Fresh run: a model square layer, one atom per site with an $s$ and a $p_z$ orbital, frozen into an out-of-plane ripple and let go. I'm following one atom on a crest. The motion is harmonic, with the electrons adjusting instantly. $\beta$ sets how strongly tilting a bond mixes $s$ with $p_z$.

For the ripple $q_W$, the salmon and dark blue curves reach the flat plane practically together. Salmon is on its way down for the first time, a quarter period after release. Blue has already been to the opposite crest and is coming back, three quarters through its cycle. So the frequencies stand as 1:3, and the force constants as 1:9.

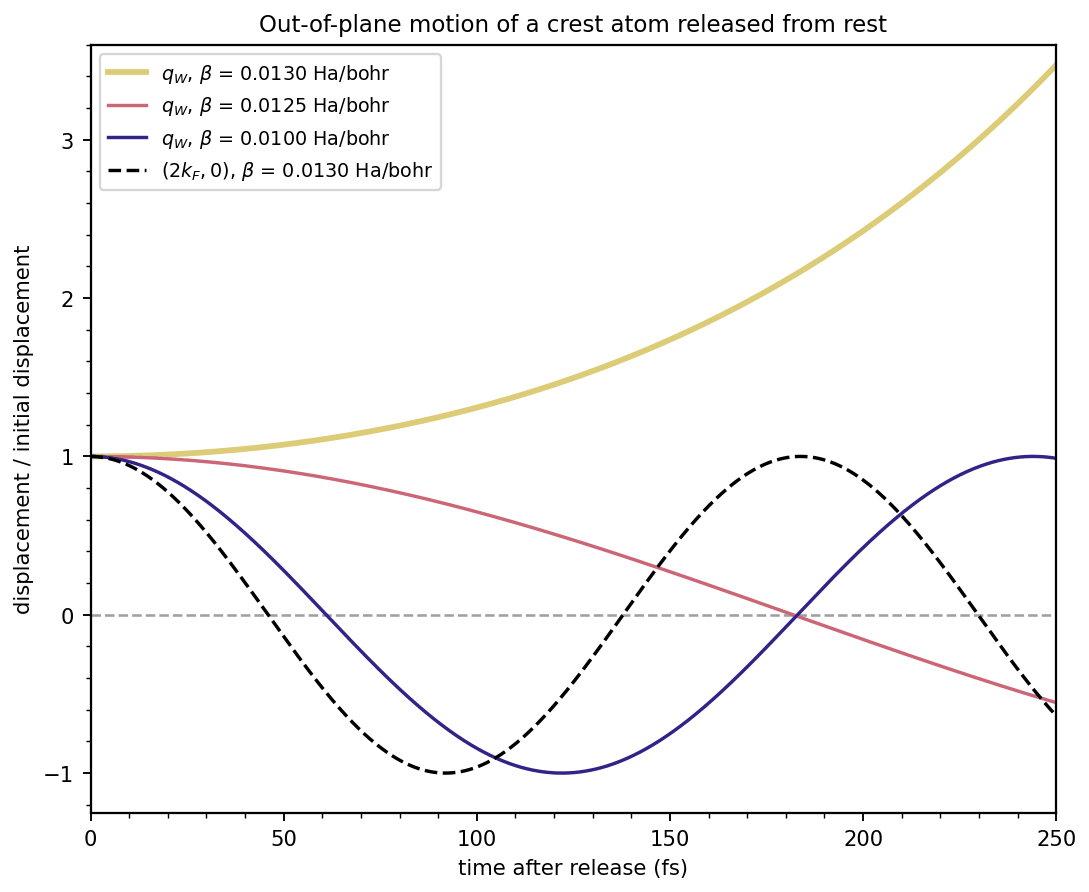

Can that coincidence tell me where the restoring force dies? The mixing lowers the electronic energy at second order, so I try $K = K_0 - c\beta^2$. With $\beta$ in units of 0.01 Ha/bohr:

$$K_0 - c = 9\,(K_0 - 1.5625\,c)\;\Rightarrow\; K_0/c = 13.0625/8 = 1.633$$

Hence $\beta_c = \sqrt{1.633} = 1.278$, or 0.0128 Ha/bohr, between salmon and yellow.

Yellow wasn't used, so it can be the test. Its growth rate relative to salmon's frequency should be

$$\sqrt{\frac{1.690-1.633}{1.633-1.5625}} = 0.90$$

At salmon's quarter period the yellow atom should therefore stand at $\cosh(0.90\,\pi/2) \approx 2.2$ times its starting height. Straight up from the shared zero crossing: yes, within my reading. No clock needed.

Now the dashed atom. It has yellow's $\beta$, but its ripple $(2k_F,0)$ spans the Fermi pocket, where the nesting function diverges. It keeps ringing. The runaway ripple $q_W$ connects no two Fermi-surface points at all; its softening comes from $s$–$p_z$ transitions across a gap. Strong nesting didn't pick the ripple that fails.

Yellow's exponential describes only the departure. Anharmonic forces, absent here, must decide where the atom ends up, and they already matter close to $\beta_c$.